Band gap of a model black phosphorus bilayer from coupled band edges

PROBLEM

A model black phosphorus film consists of N identical layers. At the in-plane momentum k₀ an isolated layer has its conduction-band minimum E_c and its valence-band maximum E_v. Its gap is E_g(1) = E_c − E_v, with the assumed value 1.7 eV. Stacking couples the band edges of adjacent layers under these premises:

1. The layer states at k₀ are orthonormal, with one conduction state and one valence state per layer for each spin. Spin is conserved and does not affect the energies.
2. E_c and E_v are the same in every layer, and stacking does not shift them.
3. Adjacent conduction states are coupled by a real hopping energy τ_c, and adjacent valence states by a real hopping energy τ_v. More distant layers are not coupled, and neither are conduction states with valence states.
4. Both band extrema of the film stay at k₀.

The magnitudes t_c = |τ_c| and t_v = |τ_v| have the assumed values 0.25 eV and 0.35 eV. Energies are measured from the middle of the monolayer gap, so that E_c = E_g(1)/2 and E_v = −E_g(1)/2. Electron–hole interaction is left out, so that a transition energy is a difference of two band energies.

(a) Derive the gap E_g(N) of the film.
(b) Find the four band energies of the bilayer at k₀, and its gap.
(c) Find the gaps for N = 1 to 5 and the limit of large N. What is the smallest N for which the gap lies within 50 meV of that limit?
(d) Light polarised in the plane couples the conduction and valence states of the same layer, with a momentum matrix element p ≠ 0 that is equal in all layers. It does not couple states of different layers. Find the lowest energy of an allowed vertical transition of the bilayer at k₀, and the corresponding vacuum wavelength, when τ_c and τ_v have opposite signs and when they have equal signs.

SOLUTION

(a) The gap of N layers

Number the layers j = 1, …, N, and let u_j be the amplitude of a conduction state on layer j. The Schrödinger equation at k₀ reads

E u_j = E_c u_j + τ_c (u_{j−1} + u_{j+1}),  with u_0 = u_{N+1} = 0.

The two end conditions express the absence of layers beyond the surfaces. Try u_j = sin(jθ). The addition theorem gives

sin[(j−1)θ] + sin[(j+1)θ] = 2 cos θ sin(jθ),

so the equation is satisfied on every layer with E = E_c + 2τ_c cos θ. The condition at j = 0 holds for any θ. The condition at j = N+1 requires sin[(N+1)θ] = 0, hence

θ_m = mπ/(N+1),  m = 1, …, N.

The cosine decreases strictly between 0 and π, so these N values of θ give N different energies. An N × N matrix has N eigenvalues, and the set is therefore complete. The valence states obey the same equation with E_v and τ_v in place of E_c and τ_c. The two sets of energies are

E_c,m = E_c + 2τ_c cos θ_m,
E_v,m = E_v + 2τ_v cos θ_m.

The largest value of cos θ_m is cos[π/(N+1)], at m = 1. The smallest is cos[Nπ/(N+1)] = −cos[π/(N+1)], at m = N. Because these two values are opposite, the sign of a hopping decides which m forms the band edge but leaves the energy of the edge unchanged:

lowest conduction energy = E_c − 2t_c cos[π/(N+1)],
highest valence energy = E_v + 2t_v cos[π/(N+1)].

Their difference is the gap:

E_g(N) = E_g(1) − 2(t_c + t_v) cos[π/(N+1)].

For N = 1 the cosine is zero and the monolayer gap returns. For N ≥ 2 both couplings narrow the gap, whatever their signs. The expression describes a gap as long as it is positive. Since the cosine is smaller than 1, the condition 2(t_c + t_v) < E_g(1) ensures this for every N. Here the left side is 1.20 eV and the right side 1.7 eV, so the condition is met.

Premise 4 can be replaced by a sufficient condition on the hoppings. Let premises 1 to 3 hold at every in-plane momentum k, with energies E_c(k) and E_v(k) and hopping magnitudes t_c(k) and t_v(k). The lowest conduction subband is then

E_c(k) − 2t_c(k) cos[π/(N+1)].

If t_c(k) ≤ t_c(k₀) for all k, then neither term is lower at k than at k₀, because E_c(k) ≥ E_c(k₀). The minimum therefore stays at k₀. In the same way t_v(k) ≤ t_v(k₀) keeps the valence maximum at k₀. Hoppings that do not depend on k satisfy both conditions.

(b) The bilayer

For N = 2 the two angles are π/3 and 2π/3, with cosines 1/2 and −1/2. The conduction energies are E_c ± t_c and the valence energies E_v ± t_v. With E_c = 0.850 eV and E_v = −0.850 eV:

upper conduction energy: E_c + t_c = 1.10 eV
lower conduction energy: E_c − t_c = 0.600 eV
upper valence energy: E_v + t_v = −0.500 eV
lower valence energy: E_v − t_v = −1.20 eV

The gap separates the second and third of these energies:

E_g(2) = E_g(1) − (t_c + t_v) = 1.7 eV − (0.25 eV + 0.35 eV) = 1.10 eV.

The 2 × 2 problem confirms the conduction energies directly. Its characteristic equation is (E_c − E)² − τ_c² = 0, with the roots E = E_c ± t_c.

(c) Thicker films and the limit of large N

Write s = t_c + t_v = 0.600 eV. The bilayer result gives s = E_g(1) − E_g(2), so the gaps of the monolayer and the bilayer fix the whole series:

E_g(N) = E_g(1) − 2[E_g(1) − E_g(2)] cos[π/(N+1)].

The individual values of t_c and t_v are not needed. The model gaps are

N = 1: 1.7 eV
N = 2: 1.10 eV
N = 3: 0.851 eV
N = 4: 0.729 eV
N = 5: 0.661 eV

As N grows, π/(N+1) tends to zero and the cosine to 1. The limit is

E_g(∞) = E_g(1) − 2s = 0.500 eV.

The bilayer has thus covered half of the total reduction 2s. The distance to the limit follows from 1 − cos x = 2 sin²(x/2):

E_g(N) − E_g(∞) = 2s{1 − cos[π/(N+1)]} = 4s sin²{π/[2(N+1)]}.

This distance decreases with N, because the argument of the sine lies between 0 and π/4 and shrinks. Setting it equal to or less than δ = 50 meV and solving for N gives

N ≥ π/[2 arcsin √(δ/4s)] − 1 = 9.84.

The smallest integer that satisfies this is N = 10. At this thickness the distance to the limit is 48.6 meV. With one layer fewer it is 58.7 meV, which exceeds δ.

For large N the sine may be replaced by its argument, and the leading term of the distance is π²s/(N+1)². The gap therefore approaches its limit as the inverse square of N+1.

(d) Allowed transitions of the bilayer

The conduction and valence states have the same set of normalised layer amplitudes,

u_j^(m) = √[2/(N+1)] sin[jmπ/(N+1)].

They are eigenvectors of one real symmetric matrix with different eigenvalues, and hence orthogonal. The matrix element between valence state m and conduction state m′ is a sum over layers:

P = p Σ_j u_j^(m′) u_j^(m) = p δ_{m′m}.

A transition is allowed if m′ = m. Its energy is

E_c,m − E_v,m = E_g(1) + 2(τ_c − τ_v) cos θ_m.

For the bilayer 2 cos θ_m = ±1, so the two allowed energies are E_g(1) ± (τ_c − τ_v), and the lower one is

E_low = E_g(1) − |τ_c − τ_v|.

Opposite signs. Here |τ_c − τ_v| = t_c + t_v, and

E_low = 1.10 eV.

This equals the gap. The lower conduction state and the upper valence state have the same m, and the transition between them is allowed.

Equal signs. Here |τ_c − τ_v| = |t_c − t_v| = 0.100 eV, and

E_low = 1.60 eV.

The gap is still 1.10 eV, but its two edge states now have different m. One is symmetric under exchange of the layers and the other antisymmetric, so the contributions of the two layers to P cancel.

τ_c is varied through zero in the plot of the bilayer gap and the lowest allowed transition energy, with τ_v = 0.35 eV and E_g(1) = 1.7 eV held fixed; the vertical lines mark τ_c = ±t_c at the assumed t_c = 0.25 eV. For negative τ_c the two energies coincide. For positive τ_c the allowed transition lies above the gap, and it reaches E_g(1) where τ_c = τ_v.

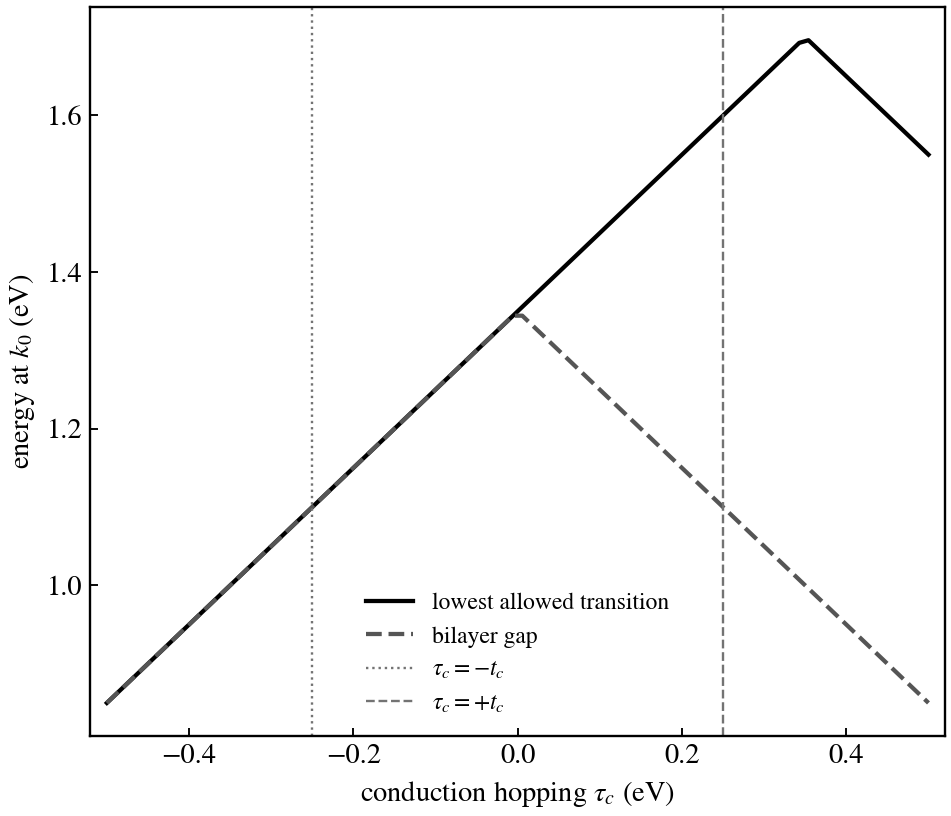

The vacuum wavelength is λ = hc/E_low, where h is the Planck constant and c the speed of light:

opposite signs: λ = 1130 nm
equal signs: λ = 775 nm

The relative sign of the hoppings thus leaves the gap unchanged but moves the lowest allowed transition at k₀ by

(t_c + t_v) − |t_c − t_v| = 2 min(t_c, t_v) = 0.500 eV.

RESULT

Under premises 1 to 4 the gap is E_g(N) = E_g(1) − 2(t_c + t_v) cos[π/(N+1)]. With the assumed parameters the model bilayer has a gap of 1.10 eV. Its lowest allowed transition at k₀ for in-plane polarisation lies at 1.10 eV for hoppings of opposite sign and at 1.60 eV for hoppings of equal sign.